\section{The stationary reference point behind the anharmonic constants}

The anharmonic constants of a molecule depend on the geometry at which the potential is differentiated. The usual expansion in dimensionless normal coordinates assumes that this geometry is a stationary point. This section locates that assumption, derives the first correction when it is dropped, and evaluates the correction for a model of CO.

\subsection{Conventions}

Let $\omega_r$ be the harmonic wavenumber of mode $r$, $Q_r$ its mass-weighted normal coordinate, and
\begin{equation}
q_r=\gamma_r^{1/2}Q_r,\qquad \gamma_r=\frac{2\pi c\,\omega_r}{\hbar}.
\end{equation}
With energies divided by $hc$ and measured from the minimum, the quartic potential is
\begin{equation}
\frac{V}{hc}=\frac12\sum_r\omega_r q_r^2+\frac1{6}\sum_{rst}\phi_{rst}q_rq_sq_t+\frac1{24}\sum_{rstu}\phi_{rstu}q_rq_sq_tq_u ,
\label{eq:standard}
\end{equation}
where the sums are unrestricted and
\begin{equation}
\phi_{rst}=\frac{1}{hc\,(\gamma_r\gamma_s\gamma_t)^{1/2}}\,\frac{\partial^3V}{\partial Q_r\partial Q_s\partial Q_t},
\end{equation}
with the analogous definition for $\phi_{rstu}$. The constants $k$ multiply the same monomials in sums restricted to $r\le s\le t\le u$. A monomial of degree $N$ in which mode $i$ occurs $n_i$ times arises from $N!/\prod_i n_i!$ orderings, each with weight $1/N!$. Hence $k=\phi/\prod_i n_i!$. For distinct $r,s,t$ this gives
\begin{align}
k_{rrr}&=\tfrac16\phi_{rrr}, & k_{rrs}&=\tfrac12\phi_{rrs}, & k_{rst}&=\phi_{rst},\nonumber\\
k_{rrrr}&=\tfrac1{24}\phi_{rrrr}, & k_{rrrs}&=\tfrac16\phi_{rrrs}, & k_{rrss}&=\tfrac14\phi_{rrss},\\
k_{rrst}&=\tfrac12\phi_{rrst}.\nonumber
\end{align}

\subsection{Where stationarity enters}

Stationarity enters Eq.~(\ref{eq:standard}) twice. It removes the linear term, and it makes $\omega_r$, which fixes the scale $\gamma_r$, the harmonic wavenumber of motion about the minimum. The relation between $k$ and $\phi$ rests on counting orderings and does not use stationarity.

Consider a diatomic molecule without rotation, with reduced mass $\mu$ and a quartic potential $V(r)$ whose minimum is at $r_e$. Write $f_n=d^nV/dr^n$ at $r_e$, so that $f_2,f_3,f_4$ are the force constants $f_{rr},f_{rrr},f_{rrrr}$. Let the expansion be made at $\bar r=r_e+d$ instead, and let a bar mark every quantity evaluated there. With $\bar f_2>0$,
\begin{equation}
\bar\omega=\frac{1}{2\pi c}\left(\frac{\bar f_2}{\mu}\right)^{1/2},\qquad
\bar\gamma=\frac{2\pi c\,\bar\omega}{\hbar},\qquad
\bar q=(\mu\bar\gamma)^{1/2}(r-\bar r).
\end{equation}
The Hamiltonian becomes, apart from a constant,
\begin{equation}
\frac{H}{hc}=-\frac{\bar\omega}{2}\frac{d^2}{d\bar q^2}+\bar\phi_1\bar q+\frac{\bar\omega}{2}\bar q^2+\frac{\bar\phi_3}{6}\bar q^3+\frac{\bar\phi_4}{24}\bar q^4 ,
\label{eq:barred}
\end{equation}
and, because $\mu\bar\gamma=(\mu\bar f_2)^{1/2}/\hbar$,
\begin{equation}
\bar\phi_n=\frac{\bar f_n}{hc\,(\mu\bar\gamma)^{n/2}}
=\frac{\hbar^{n/2}\,\bar f_n}{hc\,(\mu\bar f_2)^{n/4}} .
\label{eq:scaling}
\end{equation}
The case $n=2$ returns $\bar\phi_2=\bar\omega$. The new term is $\bar\phi_1\bar q$.

\subsection{The first correction}

Let the minimum lie at $\bar q=s$. The condition of zero slope is
\begin{equation}
\bar\phi_1+\bar\omega s+\frac{\bar\phi_3}{2}s^2+\frac{\bar\phi_4}{6}s^3=0,
\qquad s=-\frac{\bar\phi_1}{\bar\omega}+O(\bar\phi_1^2).
\end{equation}
The curvature there is $K=\bar\omega+\bar\phi_3s+\tfrac12\bar\phi_4s^2$. Since the kinetic term in Eq.~(\ref{eq:barred}) carries the factor $\bar\omega$, the harmonic wavenumber at the minimum is $\omega=(\bar\omega K)^{1/2}$. The coordinate that belongs to it is $q=(\omega/\bar\omega)^{1/2}(\bar q-s)$. Differentiating the potential with respect to $q$ at the minimum gives
\begin{equation}
\phi_3=(\bar\phi_3+\bar\phi_4s)\left(\frac{\bar\omega}{\omega}\right)^{3/2},\qquad
\phi_4=\bar\phi_4\left(\frac{\bar\omega}{\omega}\right)^{2}.
\label{eq:finite}
\end{equation}
To first order in $\bar\phi_1$ these relations become
\begin{align}
\omega&=\bar\omega-\frac{\bar\phi_1\bar\phi_3}{2\bar\omega},\label{eq:w}\\
\phi_3&=\bar\phi_3+\frac{3\bar\phi_1\bar\phi_3^2}{4\bar\omega^2}-\frac{\bar\phi_1\bar\phi_4}{\bar\omega},\label{eq:p3}\\
\phi_4&=\bar\phi_4+\frac{\bar\phi_1\bar\phi_3\bar\phi_4}{\bar\omega^2}.\label{eq:p4}
\end{align}
The second term of Eq.~(\ref{eq:p3}) comes from the change of coordinate scale, the third from the change of the cubic derivative along the bond.

Perturbation theory gives Eq.~(\ref{eq:w}) by a second route. The linear and cubic terms both connect the harmonic state $v$ to $v\pm1$, with
\begin{equation}
\langle v+1|\bar q|v\rangle=\left(\frac{v+1}{2}\right)^{1/2},\qquad
\langle v+1|\bar q^3|v\rangle=3\left(\frac{v+1}{2}\right)^{3/2}.
\end{equation}
Their cross term in the second-order energy is
\begin{equation}
2\,\bar\phi_1\,\frac{\bar\phi_3}{6}\,\frac{3}{\bar\omega}\left[\frac{v^2}{4}-\frac{(v+1)^2}{4}\right]
=-\frac{\bar\phi_1\bar\phi_3}{2\bar\omega}\left(v+\frac12\right),
\end{equation}
which is the shift of the harmonic wavenumber in Eq.~(\ref{eq:w}) multiplied by $v+\tfrac12$.

In the restricted-sum convention $\bar k_1=\bar\phi_1$ and $\bar k_3=\bar\phi_3/6$, so the same result reads
\begin{equation}
\omega=\bar\omega-\frac{3\bar k_1\bar k_3}{\bar\omega}.
\end{equation}
Inserting $\bar k_3$ in the place of $\bar\phi_3$ in Eq.~(\ref{eq:w}) would yield one sixth of the correction.

\subsection{Several modes}

Take the kinetic energy divided by $hc$ as $\tfrac12\sum_r\bar\omega_r\bar p_r^2$, with $\bar p_r=-i\,\partial/\partial\bar q_r$, and let the $\bar\omega_r$ be distinct. To first order the minimum lies at $\bar q_t=-\bar\phi_t/\bar\omega_t$, where the second derivatives of $V/hc$ are
\begin{equation}
K_{rs}=\bar\omega_r\delta_{rs}-\sum_t\frac{\bar\phi_{rst}\bar\phi_t}{\bar\omega_t}.
\end{equation}
The squared harmonic wavenumbers are the eigenvalues of the matrix $\bar\omega_r^{1/2}K_{rs}\bar\omega_s^{1/2}$. Its off-diagonal elements are of first order and change nondegenerate eigenvalues in second order. Therefore
\begin{equation}
\omega_r=\bar\omega_r-\frac12\sum_t\frac{\bar\phi_{rrt}\bar\phi_t}{\bar\omega_t}
=\bar\omega_r-\frac{3\bar k_{rrr}\bar k_r}{\bar\omega_r}-\sum_{t\ne r}\frac{\bar k_{rrt}\bar k_t}{\bar\omega_t}.
\end{equation}
Here $\bar k_{rrt}$ denotes the coefficient of $\bar q_r^2\bar q_t$ whatever the order of the labels. The factors 3 and 1 in the last form reflect the different multiplicities of $rrr$ and $rrt$.

\subsection{Consequences for the mass scaling}

Equation~(\ref{eq:scaling}) gives $\bar\phi_n\propto\mu^{-n/4}$ at any fixed $\bar r$ with $\bar f_2>0$, provided that the isotopologues share one potential. The laws $\phi_3\propto\mu^{-3/4}$ and $\phi_4\propto\mu^{-1}$ thus hold for the barred constants too. The relative correction to the harmonic wavenumber is free of the mass:
\begin{equation}
\frac{\omega-\bar\omega}{\bar\omega}=-\frac{\bar\phi_1\bar\phi_3}{2\bar\omega^2}
=-\frac{\bar f_1\bar f_3}{2\bar f_2^{\,2}} .
\label{eq:relative}
\end{equation}
Agreement with the mass scaling therefore does not show that the reference point was stationary.

The corresponding expression for the cubic constant is
\begin{equation}
\frac{\phi_3-\bar\phi_3}{\bar\phi_3}
=\frac{\bar f_1}{\bar f_2}\left(\frac{3\bar f_3}{4\bar f_2}-\frac{\bar f_4}{\bar f_3}\right).
\end{equation}
These two first-order expressions contain no derivative beyond the fourth and so apply to any smooth potential. For a Morse potential with range parameter $a$, $f_3=-3af_2$ and $f_4=7a^2f_2$. To first order in $d$, where $\bar f_1/\bar f_2=d$, the relative correction is $\tfrac32ad$ for $\omega$ and $\tfrac1{12}ad$ for $\phi_3$. The cubic constant is then eighteen times less sensitive than the harmonic wavenumber, because its two contributions nearly cancel.

\subsection{Size of the correction in a model of CO}

The model has nuclear masses of 12 amu and 15.995 amu. Its force constants at the minimum are assumed parameters: $f_{rr}=$ 19 aJ\,\AA$^{-2}$, $f_{rrr}=$ −130 aJ\,\AA$^{-3}$ and $f_{rrrr}=$ 700 aJ\,\AA$^{-4}$. They satisfy $f_3^2<2f_2f_4$, so $V''$ has no real zero and the quartic potential has a single minimum. The reference bond is taken too long by an assumed $d=$ 0.005 \AA. All results below belong to this model.

The derivatives at the reference point follow from the polynomial:
\begin{equation}
\bar f_1=f_2d+\tfrac12f_3d^2+\tfrac16f_4d^3,\quad
\bar f_2=f_2+f_3d+\tfrac12f_4d^2,\quad
\bar f_3=f_3+f_4d,\quad \bar f_4=f_4 .
\end{equation}
The residual slope is $\bar f_1=$ 0.0934 aJ\,\AA$^{-1}$, which corresponds to $\bar\phi_1=$ 226 cm$^{-1}$. Table~\ref{tab:co} compares the constants at the reference point, their values corrected by Eqs.~(\ref{eq:w})--(\ref{eq:p4}), and the constants computed directly at the minimum.

\begin{table}[h]
\centering
\caption{Constants of the model diatomic in cm$^{-1}$.}
\label{tab:co}
\begin{tabular}{lrrr}
\hline
 & at $\bar r$ & first order & at $r_e$\\
\hline
$\omega$ & 2131.8 & 2169.2 & 2168.7\\
$\phi_3$ & -705.5 & -706.8 & -706.6\\
$\phi_4$ & 187.5 & 180.9 & 181.2\\
$k_3=\phi_3/6$ & -117.58 & -117.80 & -117.76\\
$k_4=\phi_4/24$ & 7.81 & 7.54 & 7.55\\
\hline
\end{tabular}
\end{table}

The first correction to $\omega$ is 37.4 cm$^{-1}$, or 1.75 \% of $\bar\omega$. It leaves a difference of 0.45 cm$^{-1}$ from the value at the minimum. Confusing $\bar k_3$ with $\bar\phi_3$ would give a correction of 6.23 cm$^{-1}$. In the cubic constant, the scale contributes 18.5 cm$^{-1}$ and the cubic derivative −19.9 cm$^{-1}$; the opposite signs produce the small net change in the table.

The displacement $d$ of the reference point is varied in the figure, which shows $\bar\omega$, its value corrected by Eq.~(\ref{eq:w}), and $\omega$ at the minimum, with the masses and the force constants at $r_e$ held fixed. The uncorrected $\bar\omega$ falls steadily as the reference bond is lengthened. The corrected value touches $\omega$ at $d=0$ and rises slowly above it on both sides, where the neglected higher orders begin to count.

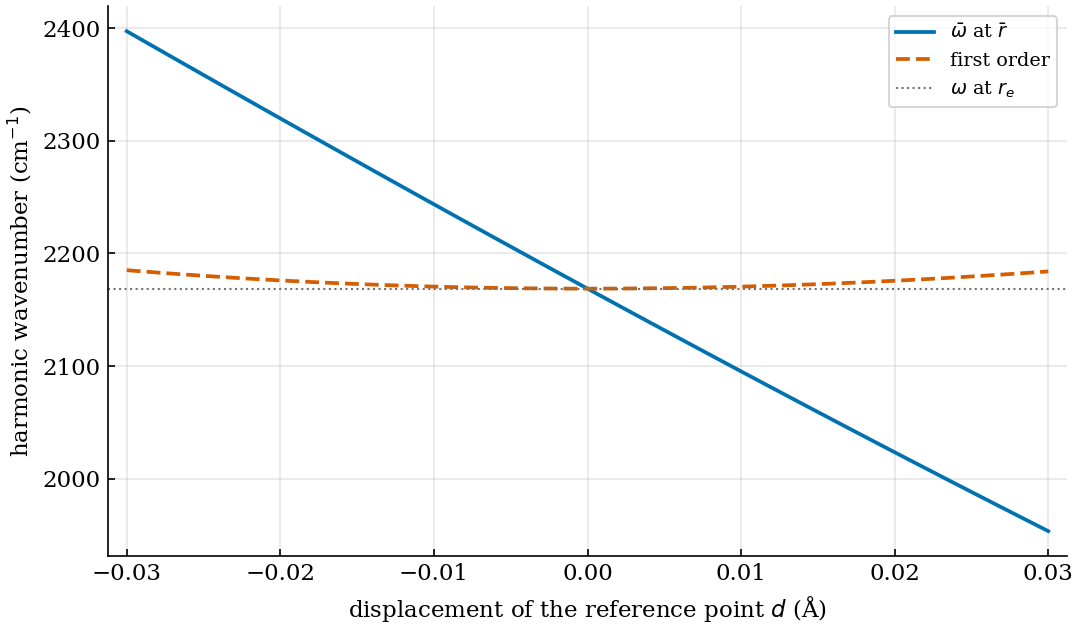

The effect on the vibrational fundamental follows from diagonalising Eq.~(\ref{eq:barred}) in 40 harmonic-oscillator functions. With the linear term the interval between the two lowest levels is 2144.7 cm$^{-1}$; without it, the interval is 2108.0 cm$^{-1}$. Omitting the linear term thus shifts the fundamental by −36.7 cm$^{-1}$. The Hamiltonian written about $r_e$ gives the same interval as the barred Hamiltonian with its linear term, since the two describe one potential in different coordinates.

Finally, Eq.~(\ref{eq:relative}) sets a tolerance on the geometry. To first order in $d$, $\bar f_1=f_2d$, and the error of the harmonic wavenumber is
\begin{equation}
\bar\omega-\omega=\frac{f_3}{2f_2}\,\omega d .
\end{equation}
Keeping its magnitude below 1 cm$^{-1}$ in this model requires $|d|$ below 0.0135 pm. Alternatively, the linear term can be retained and the constants transferred to the minimum by Eq.~(\ref{eq:finite}).